Poole-Frenkel lowering in one and three dimensions, for a Mg acceptor in GaN

A hole leaving a Mg acceptor must climb out of the Coulomb well of the negative ion. An electric field tilts this well and lowers its rim on the downhill side. The derivation below gives the lowering along the field, then the lowering in every other direction, and then the emission rate averaged over directions. It also gives the field law for wells other than the Coulomb well.

1. Premises and conventions

The emission step is Mg⁰ → Mg⁻ + h⁺. The symbols are:

q: elementary charge, a positive number
Z: number of elementary charges on the ion left behind, taken as positive; Z = 1 for Mg⁻
F: magnitude of the macroscopic field in the crystal
ε: absolute permittivity, the relative permittivity times ε₀
r: distance of the hole from the ion
θ: angle between the field and the direction from the ion to the hole
k, T: Boltzmann constant and temperature
Eᵢ: ionization energy of the acceptor at zero field

Energies are hole energies, which increase downward in an electron band diagram. The zero of energy is that of a free hole at rest far from the ion at F = 0. The bound level therefore lies at −Eᵢ.

The model rests on six premises.

(a) The medium is isotropic, with one scalar permittivity ε. The lattice polarization follows the hole, so ε is the static permittivity.

(b) The field is uniform, and the ion's potential is an unscreened Coulomb potential at the distances that enter the calculation.

(c) The bound level stays at −Eᵢ when the field is applied, with the potential energy of the field set to zero at the ion.

(d) The hole leaves by thermal activation over the barrier. Tunnelling is left out.

(e) The hole leaves along a straight ray from the ion. Its barrier is the highest potential energy on that ray, measured from the bound level.

(f) The rate prefactor ν depends neither on the field nor on the direction.

The lowered barrier must remain above the bound level. This condition is stated as an inequality once the lowering is known.

2. Barrier along one ray

The force of the field on the hole is qF and points along the field. Its potential energy is −qFr cos θ. Adding the attraction of the ion gives

U(r, θ) = −A/r − qFr cos θ, with A = Zq²/(4πε).

Take a downhill ray, for which cos θ > 0. The slope along the ray is

∂U/∂r = A/r² − qF cos θ.

It vanishes at one positive distance,

r_top(θ) = √[A/(qF cos θ)].

The slope is positive at smaller r and negative at larger r, so this point is a maximum. At the maximum the two terms of U are equal:

A/r_top = qF r_top cos θ = √(A qF cos θ).

The potential energy there is therefore

U(r_top, θ) = −2√(A qF cos θ).

At zero field the rim of the well lies at U = 0. The lowering δ(θ) is the distance from zero down to the new maximum:

δ(θ) = 2√(A qF cos θ).

3. Lowering in one dimension

In the one-dimensional model every hole leaves along the field, so θ = 0. Call this lowering Δ. Inserting A gives

Δ = 2√[Zq³F/(4πε)] = √[Zq³F/(πε)].

The factor 2 enters the root as 4 and cancels the 4 in the denominator. The top of the barrier lies at

r₀ = √[Zq/(4πεF)].

The two results are linked by Δ = 2qFr₀. Half of the lowering is the energy gained from the field up to r₀. The other half is the Coulomb energy that the hole no longer has to climb beyond r₀.

The barrier seen from the bound level is Eᵢ − Δ. Thermal activation over a barrier thus requires

Δ < Eᵢ.

With R for the emission rate, premises (d) and (f) give

R(0) = ν exp(−Eᵢ/kT)
R(F) = ν exp[−(Eᵢ − Δ)/kT].

The prefactor and the ionization energy cancel in the ratio:

R(F)/R(0) = exp(u), with u = Δ/kT.

Since Δ is proportional to √F, a plot of ln R against √F is a straight line in this model.

4. Lowering in three dimensions

For a downhill ray at angle θ, section 2 gives

δ(θ) = Δ √(cos θ), for 0 ≤ θ ≤ π/2.

The lowering is largest along the field and falls to zero at right angles to it.

An uphill ray has cos θ < 0. Both terms of ∂U/∂r are then positive, so U rises all the way and has no maximum. Premise (e) does not supply a finite barrier for these rays, and one more premise is needed.

(g) On uphill rays the hole is emitted at its zero-field rate, which means δ(θ) = 0 for π/2 < θ ≤ π.

This choice joins the downhill result continuously at θ = π/2. It also makes the total rate return to R(0) when the field goes to zero. Dropping the uphill rays instead would leave half of R(0) in that limit.

At zero field all directions are equivalent, so each element of solid angle dΩ carries the share dΩ/4π of the emission. With the field on, each share is multiplied by exp[δ(θ)/kT]. The enhancement g is the average of this factor over the sphere:

g(u) = R(F)/R(0) = ∫ exp[δ(θ)/kT] dΩ/4π.

The integrand does not depend on the azimuth. Integrating over the azimuth gives 2π, so dΩ/4π becomes ½ sin θ dθ.

The uphill hemisphere contributes

½ ∫ sin θ dθ from π/2 to π = ½.

The downhill hemisphere contributes

½ ∫ exp[u√(cos θ)] sin θ dθ from 0 to π/2.

Substitute y = √(cos θ). Then cos θ = y² and sin θ dθ = −2y dy. The limits θ = 0 and θ = π/2 become y = 1 and y = 0. The minus sign reverses the limits, and the factor 2 cancels the ½:

∫ y exp(uy) dy from 0 to 1.

Integration by parts gives

exp(u)/u − [exp(u) − 1]/u² = [1 + (u − 1) exp(u)]/u².

The sum of both hemispheres is the three-dimensional result:

g(u) = [1 + (u − 1) exp(u)]/u² + ½.

The one-dimensional factor exp(u) is larger than g(u) for every u > 0. The reason is that exp(u) is the largest value that the averaged factor takes on the sphere, and it takes this value in one direction.

5. Weak and strong fields

For small u, expand the exponential under the integral:

∫ y exp(uy) dy = ∫ (y + uy² + u²y³/2 + …) dy = 1/2 + u/3 + u²/8 + …

Adding the uphill half gives

g(u) = 1 + u/3 + u²/8 + …

The one-dimensional factor starts as 1 + u. Averaging over directions therefore divides the initial slope in u by three.

For large u, the term u exp(u)/u² outgrows all others, so that

g(u) · u/exp(u) → 1 as u → ∞.

In this limit ln g approaches u − ln u. The three-dimensional curve then lies below the one-dimensional line by ln u.

How much of the one-dimensional enhancement survives the average over directions? The plot shows R(F)/R(0) on a logarithmic scale against u = Δ/kT, with exp(u) for one dimension and g(u) for three. Both curves start near 1 at small u, and g(u) falls further below the straight line of exp(u) as u grows.

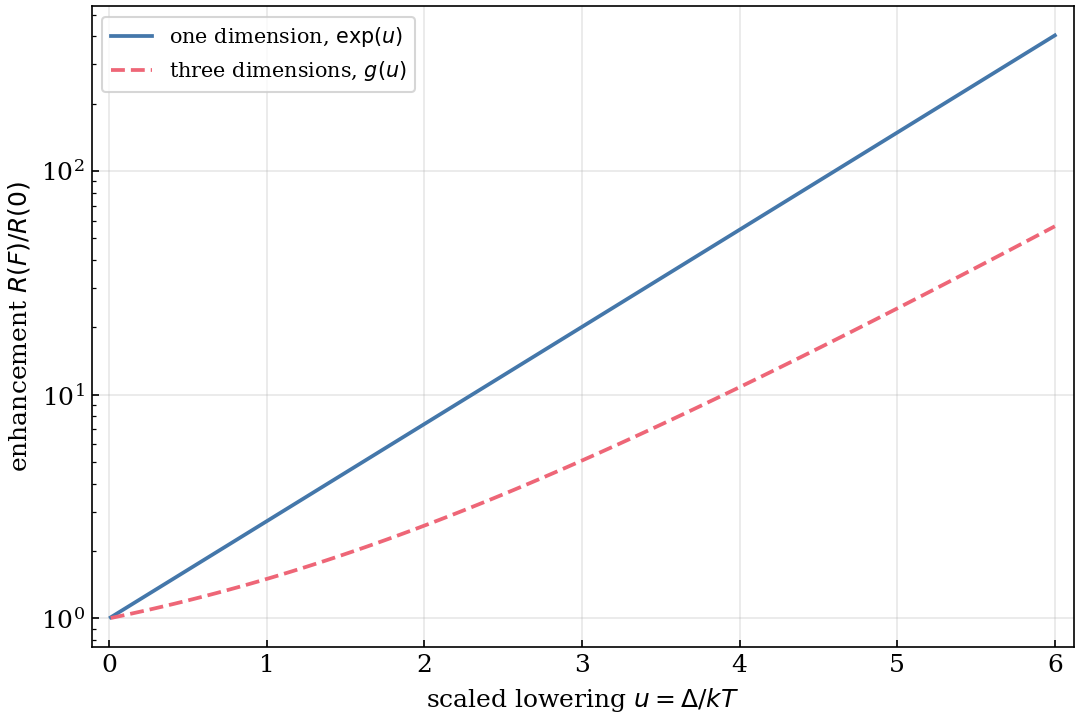

6. What a measured slope means

Two plots are used to read the lowering from emission data: ln R against √F, and ln R against 1/kT. In the three-dimensional model both slopes contain the same function,

m(u) = g′(u)/g(u), with g′(u) = [(u² − 2u + 2) exp(u) − 2]/u³.

The derivative follows from the closed form of g by the quotient rule.

The meaning of m follows from the average over the sphere. Let x(θ) = √(cos θ) on downhill rays and x(θ) = 0 on uphill rays. Then g is the average of exp(ux), and g′ is the average of x exp(ux). Their ratio m is the mean of x, with each direction weighted by its emission rate. Hence mΔ is the mean lowering of the emitted holes.

Differentiating m once more gives

dm/du = g″/g − (g′/g)².

This is the weighted mean of x² minus the square of the weighted mean of x, which is the variance of x. It is positive because x differs between directions. So m rises steadily with u. It starts at 1/3, by the series of section 5. It tends to 1, because g and g′ both approach exp(u)/u at large u.

Field plot at fixed temperature. Write Δ = β√F with β = √[Zq³/(πε)]. The chain rule gives

d ln R/d√F = mβ/kT.

If this local slope is read with the one-dimensional formula, it is set equal to β_app/kT. The apparent coefficient is then β_app = mβ. Since β is proportional to 1/√ε, the apparent permittivity is

ε_app = ε/m².

With m between 1/3 and 1, ε_app lies between ε and 9ε.

Temperature plot at fixed field. Take ν, ε and Eᵢ as independent of temperature. With b = 1/kT,

ln R = ln ν − Eᵢb + ln g(Δb).

The apparent activation energy is minus the slope with respect to b:

E_app = Eᵢ − mΔ.

The one-dimensional model gives Eᵢ − Δ instead, which is a smaller energy because m < 1.

7. Wells of the form −B/rˢ

Replace the Coulomb term by −B/rˢ, with B > 0 and s > 0. On a downhill ray

U(r, θ) = −B/rˢ − qFr cos θ.

Setting the slope to zero gives

sB/r^(s+1) = qF cos θ,

with the solution

r_top = [sB/(qF cos θ)]^(1/(s+1)).

The second derivative is −s(s + 1)B/r^(s+2), which is negative, so this is a maximum. Multiplying the slope condition by r/s gives B/rˢ = (qFr cos θ)/s at the top. The lowering is the sum of the two terms:

δ(θ) = B/rˢ + qFr cos θ = [(s + 1)/s] qF r_top cos θ.

Inserting r_top gives

δ(θ) = [(s + 1)/s] (sB)^(1/(s+1)) (qF cos θ)^(s/(s+1)).

The power of F comes from one factor F and from F^(−1/(s+1)) inside r_top. Their exponents add to s/(s + 1). Thus

δ ∝ F^(s/(s+1)).

For s = 1 and B = A this returns 2√(A qF cos θ). For s = 2 the exponent is 2/3, and for s = 4 it is 4/5. As s grows the exponent approaches 1.

The angle enters together with the field. With p = s/(s + 1), and with Δ now the forward lowering of this well, δ(θ) = Δ (cos θ)ᵖ. Let w = cos θ and keep premise (g). The average over directions is

g_s(u) = ½ + ½ ∫ exp(u wᵖ) dw from 0 to 1.

Expanding the exponential and integrating term by term gives

g_s(u) = 1 + ½ Σ uⁿ/[n! (1 + np)], summed over n = 1, 2, 3, …

The coefficient of u is ½/(1 + p) = (s + 1)/[2(2s + 1)]. For s = 1 it equals 1/3, in agreement with section 5.

8. Numerical illustration: Mg acceptor in GaN

Take T = 300 K, F = 10⁵ V/cm along the c axis, and Z = 1. The relative static permittivity of wurtzite GaN parallel to c is 10.4 at 300 K (compiled value, Ioffe Institute). The model medium is isotropic and uses this value in all directions. The ionization energy is an assumed model parameter, Eᵢ = 0.2 eV. The results are those of this model acceptor.

Step 1, position of the barrier top along the field:
r₀ = √[Zq/(4πεF)] = 3.72 nm.

Step 2, lowering along the field:
Δ = √[Zq³F/(πε)] = 74.4 meV.

Step 3, validity condition:
Eᵢ − Δ = 126 meV, which is positive, so the barrier top lies above the bound level.

Step 4, scaled lowering:
kT = 25.9 meV, hence u = Δ/kT = 2.88.

Step 5, one-dimensional enhancement:
exp(u) = 17.8.

Step 6, three-dimensional enhancement:
g(u) = [1 + (u − 1) exp(u)]/u² + ½ = 4.65.

The one-dimensional formula thus gives a rate 3.82 times that of the three-dimensional one. Neither enhancement depends on the assumed Eᵢ, which cancelled in the ratio R(F)/R(0). The uphill hemisphere supplies ½ of the 4.65, or 10.7 % of the emitted holes.

Step 7, slopes:
m(u) = 0.708.

The mean lowering of the emitted holes is mΔ = 52.7 meV. A temperature plot at this field has the local apparent activation energy E_app = Eᵢ − mΔ = 147 meV. A field plot read with the one-dimensional formula gives an apparent relative permittivity of 20.8, although the model was built with 10.4. Dividing the measured slope by m before extracting the permittivity removes this difference.